## The Bruggeman mixture and its conduction threshold

### Premises and conventions

Two phases fill space with volume fractions $f_1=f$ and $f_2=1-f$. Fields vary in time as $e^{-i\omega t}$. The relative permittivity $\varepsilon_j$ of phase $j$ includes its conduction current, so that $\mathbf D=\varepsilon_0\varepsilon_j\mathbf E$ obeys $\nabla\cdot\mathbf D=0$. The derivation rests on four premises.

1. **Constituents.** Each phase is linear, local, isotropic and nonmagnetic.
2. **Passivity.** The mean power absorbed per unit volume is $\tfrac12\omega\varepsilon_0\,\mathrm{Im}\,\varepsilon_j\,|\mathbf E|^2$. For $\omega>0$ we require $\mathrm{Im}\,\varepsilon_j>0$, and the same of the mixture. A lossless phase is treated as the limit $\mathrm{Im}\,\varepsilon_j\to0^+$.
3. **Separation of scales.** The grain radius $a$ satisfies $|\varepsilon|^{1/2}\omega a/c\ll1$ for the permittivity of each phase and of the mixture, and the field on the grain scale is taken as quasistatic, $\mathbf E=-\nabla\phi$. The sample is many grains thick, and statistically homogeneous and isotropic.
4. **Self-consistent embedding.** The mean field $\mathbf E_j$ in phase $j$ is taken to be the field inside a single sphere of permittivity $\varepsilon_j$, embedded in a uniform medium that has the permittivity of the mixture itself. The field far from the sphere is $\mathbf E_0$, the same for both phases.

The fourth premise defines the Bruggeman model, and all results below, including the position of the threshold, are conditional on it. The effective permittivity $\varepsilon$ is defined through volume averages:

$$
\langle\mathbf D\rangle=\varepsilon_0\,\varepsilon\,\langle\mathbf E\rangle. \tag{1}
$$

### The field in one grain

Place the origin at the centre of the sphere and measure the polar angle $\theta$ from $\mathbf E_0$. Inside and outside, the permittivity is uniform, so $\phi$ satisfies Laplace's equation. The solution must be regular at the origin and approach $-E_0r\cos\theta$ at large $r$. Its terms proportional to $\cos\theta$ are

$$
\phi_{\rm in}=-E_j\,r\cos\theta,\qquad
\phi_{\rm out}=-E_0\,r\cos\theta+\beta_jE_0\,a^3\,\frac{\cos\theta}{r^2},
$$

where $\beta_j$ is the dimensionless strength of the induced dipole.

No other multipole appears. A monopole would carry a net flux of $\mathbf D$, which $\nabla\cdot\mathbf D=0$ forbids. Each Legendre order $l\ge2$ obeys a homogeneous pair of boundary conditions with determinant proportional to $l\varepsilon_j+(l+1)\varepsilon$. By premise 2 this quantity has a positive imaginary part, so the amplitudes vanish.

Continuity of $\phi$ and of the normal component of $\mathbf D$ at $r=a$ gives

$$
E_j=(1-\beta_j)E_0,\qquad \varepsilon_jE_j=\varepsilon\,(1+2\beta_j)E_0. \tag{2}
$$

Substituting the first relation into the second yields $\varepsilon_j(1-\beta_j)=\varepsilon(1+2\beta_j)$, and therefore

$$
\beta_j=\frac{\varepsilon_j-\varepsilon}{\varepsilon_j+2\varepsilon},\qquad
E_j=\frac{3\varepsilon}{\varepsilon_j+2\varepsilon}\,E_0. \tag{3}
$$

The radius has cancelled, so the grains need not be of equal size.

### The self-consistency condition

Weight the two relations (2) by the volume fractions and write $\bar\beta=f_1\beta_1+f_2\beta_2$. Then

$$
\langle E\rangle=(1-\bar\beta)E_0,\qquad
\langle D\rangle=\varepsilon_0\varepsilon\,(1+2\bar\beta)E_0.
$$

The definition (1) requires $3\varepsilon\bar\beta=0$. Since $\varepsilon\ne0$ by premise 2, the mean induced dipole vanishes:

$$
f\,\frac{\varepsilon_1-\varepsilon}{\varepsilon_1+2\varepsilon}
+(1-f)\,\frac{\varepsilon_2-\varepsilon}{\varepsilon_2+2\varepsilon}=0. \tag{4}
$$

This is the Bruggeman equation. It also implies $\langle E\rangle=E_0$, so the field applied to each sphere is the macroscopic field.

Multiplying (4) by both denominators and expanding gives

$$
f\left(\varepsilon_1\varepsilon_2+2\varepsilon\varepsilon_1-\varepsilon\varepsilon_2-2\varepsilon^2\right)
+(1-f)\left(\varepsilon_1\varepsilon_2+2\varepsilon\varepsilon_2-\varepsilon\varepsilon_1-2\varepsilon^2\right)=0.
$$

The coefficient of $\varepsilon\varepsilon_1$ is $2f-(1-f)=3f-1$, and that of $\varepsilon\varepsilon_2$ is $2(1-f)-f=2-3f$. Hence

$$
2\varepsilon^2-b\,\varepsilon-\varepsilon_1\varepsilon_2=0,\qquad
b=(3f-1)\varepsilon_1+(2-3f)\varepsilon_2. \tag{5}
$$

### The passive branch

Equation (5) has two roots, with product $-\varepsilon_1\varepsilon_2/2$. Passivity selects one of them, as follows.

First, neither root is real. Zero is excluded because the product of the roots is nonzero. For a real nonzero root the denominators in (4) would not vanish, so (4) would hold. Using $1-\beta_j=3\varepsilon/(\varepsilon_j+2\varepsilon)$, it could be written

$$
\frac{f}{\varepsilon_1+2\varepsilon}+\frac{1-f}{\varepsilon_2+2\varepsilon}=\frac1{3\varepsilon}.
$$

Both denominators on the left have positive imaginary parts, so the left side has a negative imaginary part. The right side is real, which is a contradiction.

Second, at $f=1$ equation (5) factors as $(\varepsilon-\varepsilon_1)(2\varepsilon+\varepsilon_2)=0$. One root, $\varepsilon_1$, lies in the upper half-plane, and the other, $-\varepsilon_2/2$, lies in the lower. The roots depend continuously on $f$ and cannot cross the real axis. Thus one root lies in each half-plane for every $f$ between 0 and 1.

The passive root is therefore the one with the greater imaginary part:

$$
\boxed{\;\varepsilon=\frac{b+\sqrt{b^2+8\varepsilon_1\varepsilon_2}}{4},\qquad
\mathrm{Im}\sqrt{b^2+8\varepsilon_1\varepsilon_2}>0.\;} \tag{6}
$$

For this root $\mathrm{Im}(\varepsilon_j+2\varepsilon)>0$, so it solves (4) as well as (5). With $\Delta=b^2+8\varepsilon_1\varepsilon_2$, the required square root equals $i$ times the principal square root of $-\Delta$, the principal root being the one with positive real part.

### The conduction threshold

Define complex conductivities $\hat\sigma_j=-i\omega\varepsilon_0\varepsilon_j$ and $\hat\sigma=-i\omega\varepsilon_0\varepsilon$. Equation (5) is homogeneous of degree two in the permittivities. Multiplying it by $(-i\omega\varepsilon_0)^2$ therefore gives the same equation for the conductivities. Because $\mathrm{Re}\,\hat\sigma=\omega\varepsilon_0\,\mathrm{Im}\,\varepsilon$, the passive root is now the one with the greater real part.

Let $\hat\sigma_j$ tend to real static values $\sigma_1>0$ and $\sigma_2\ge0$ as $\omega\to0$. Both roots become real, and the greater is

$$
\sigma=\frac{b_\sigma+\sqrt{b_\sigma^2+8\sigma_1\sigma_2}}{4},\qquad
b_\sigma=(3f-1)\sigma_1+(2-3f)\sigma_2, \tag{7}
$$

with the nonnegative square root. If phase 2 insulates, $\sigma_2=0$ and the square root equals $|3f-1|\sigma_1$. The two terms in the numerator add when $3f>1$ and cancel when $3f<1$:

$$
\boxed{\;\sigma=
\begin{cases}
\tfrac12(3f-1)\,\sigma_1, & f>\tfrac13,\\[4pt]
0, & f\le\tfrac13.
\end{cases}\;} \tag{8}
$$

The conduction threshold is $f_c=1/3$. Above it, the conductivity rises linearly and reaches $\sigma_1$ at $f=1$.

The local fields account for this value. As long as the mixture conducts, (3) gives the field in an insulating sphere as $E_2=\tfrac32E_0$, whatever the value of $\sigma$. The condition $\langle E\rangle=E_0$ then leaves for the conductor

$$
fE_1=E_0-\tfrac32(1-f)E_0=\tfrac12(3f-1)E_0.
$$

The mean current density $\sigma_1fE_1$ reproduces (8). When the insulator fills two thirds of the volume, it takes up the whole mean field, and none remains to drive a current in the conductor.

Below the threshold the mixture is a dielectric. As $\omega\to0$, $\varepsilon_1$ grows as $i\sigma_1/\omega\varepsilon_0$ while $\varepsilon_2$ stays finite, and one root of (5) grows as $(3f-1)\varepsilon_1/2$. For $f<1/3$ this root has a negative imaginary part and is rejected. The passive root follows from the product of the roots:

$$
\varepsilon(\omega\to0)=\frac{-\varepsilon_1\varepsilon_2/2}{(3f-1)\varepsilon_1/2}=\frac{\varepsilon_2}{1-3f}. \tag{9}
$$

The static permittivity thus diverges as $f$ approaches $1/3$ from below.

### Absorption with lossless constituents

Take the limit in which $\varepsilon_2$ is real and positive and $x=\varepsilon_1/\varepsilon_2$ is real. The discriminant becomes

$$
\frac{\Delta}{\varepsilon_2^2}=(3f-1)^2x^2+\left[4+18f(1-f)\right]x+(2-3f)^2.
$$

For $0<f<1$ and $f\ne1/3$, it is negative between its two zeros,

$$
x_\pm=-\left[\frac{\sqrt2\mp3\sqrt{f(1-f)}}{3f-1}\right]^2. \tag{10}
$$

In the band $x_-<x<x_+$, equation (6) gives $\mathrm{Im}\,\varepsilon=\sqrt{-\Delta}/4>0$. A metal of negative permittivity mixed with a dielectric therefore absorbs within this band even as the losses of both phases tend to zero.

### Illustration: a porous copper seed layer

We represent a porous Cu seed layer of thickness $t$ = 60 nm by a model film. Phase 2 consists of empty pores, with an assumed $\varepsilon_2$ = 1. Phase 1 is a Drude metal,

$$
\varepsilon_1=1-\frac{\omega_p^2}{\omega(\omega+i\gamma)},\qquad
\sigma_1=\lim_{\omega\to0}\left(-i\omega\varepsilon_0\varepsilon_1\right)=\frac{\varepsilon_0\omega_p^2}{\gamma},
$$

with assumed parameters $\hbar\omega_p$ = 9 eV and $\hbar\gamma$ = 0.1 eV, both independent of $f$. Grains and pores have an assumed radius $a$ = 2 nm. The results belong to this model and are not measured properties of copper.

The dense metal has $\sigma_1$ = 1.09 × 10⁷ S/m. At a vacuum wavelength of 633 nm its permittivity is $\varepsilon_1$ = −20.1 + 1.08 $i$. The scales in premise 3 are $|\varepsilon_1|^{1/2}\omega a/c$ = 0.089 and $t/2a$ = 15. Equations (6) and (8), with the sheet resistance $R_s=1/(\sigma t)$, give the following values.

| Metal fraction $f$ | $\mathrm{Re}\,\varepsilon$ | $\mathrm{Im}\,\varepsilon$ | $\sigma/\sigma_1$ | $R_s$ (Ω per square) |
|---|---|---|---|---|
| 1 | −20.1 | 1.08 | 1 | 1.53 |
| 0.9 | −16.8 | 0.914 | 0.85 | 1.80 |
| 0.7 | −10.1 | 0.597 | 0.55 | 2.78 |
| 0.5 | −2.41 | 2.23 | 0.25 | 6.12 |
| 0.4 | −0.729 | 3.12 | 0.10 | 15.3 |
| 0.3 | 0.857 | 3.04 | 0 | ∞ |

The branch condition matters in these rows. At $f$ = 0.7, taking the principal square root of $\Delta$ would give $\varepsilon$ = −0.994 − 0.0055 $i$, whose negative imaginary part violates passivity.

In the last three rows $\mathrm{Im}\,\varepsilon$ exceeds the value for the dense metal, and in these rows $\mathrm{Re}\,\varepsilon_1/\varepsilon_2$ lies inside the band (10). At $f$ = 0.5 the band extends from −34.0 to −0.0294. Setting $\mathrm{Im}\,\varepsilon_1$ to zero there still leaves $\mathrm{Im}\,\varepsilon$ = 2.09, compared with 2.23 in the table.

A broad hump in $\mathrm{Im}\,\varepsilon$ straddles the conduction threshold when the passive root (6) is plotted against $f$ at 633 nm, with $\varepsilon_1$ = −20.1 + 1.08 $i$ and $\varepsilon_2$ = 1 held fixed. The hump survives almost unchanged for a lossless metal, where it extends from $f$ = 0.15 to 0.55, the fractions for which $\mathrm{Re}\,\varepsilon_1/\varepsilon_2$ lies inside the band (10). Within this range $\mathrm{Re}\,\varepsilon$ changes sign, and beyond it $\mathrm{Re}\,\varepsilon$ falls more steeply toward the value for the dense metal.

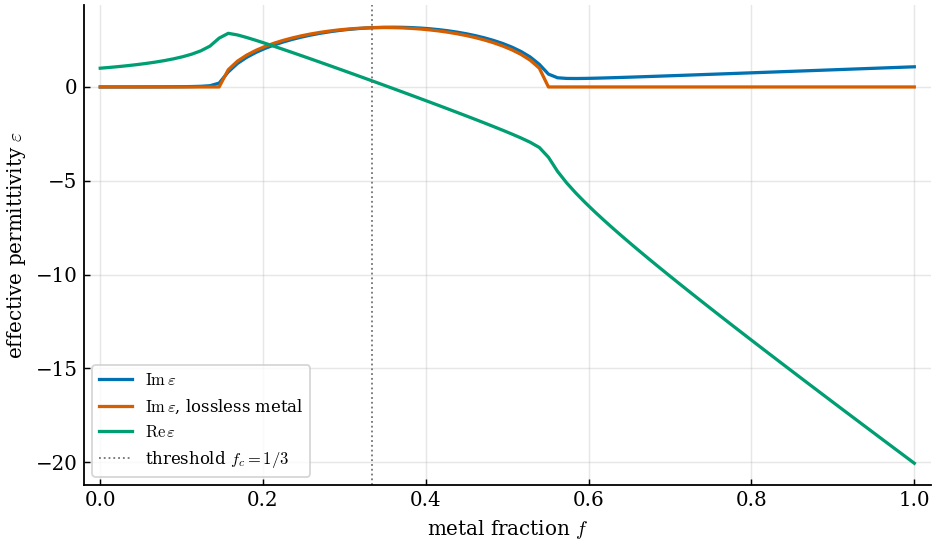

The last row lies below the threshold. This film absorbs at 633 nm, yet it carries no direct current, and by (9) its static permittivity is 10.0.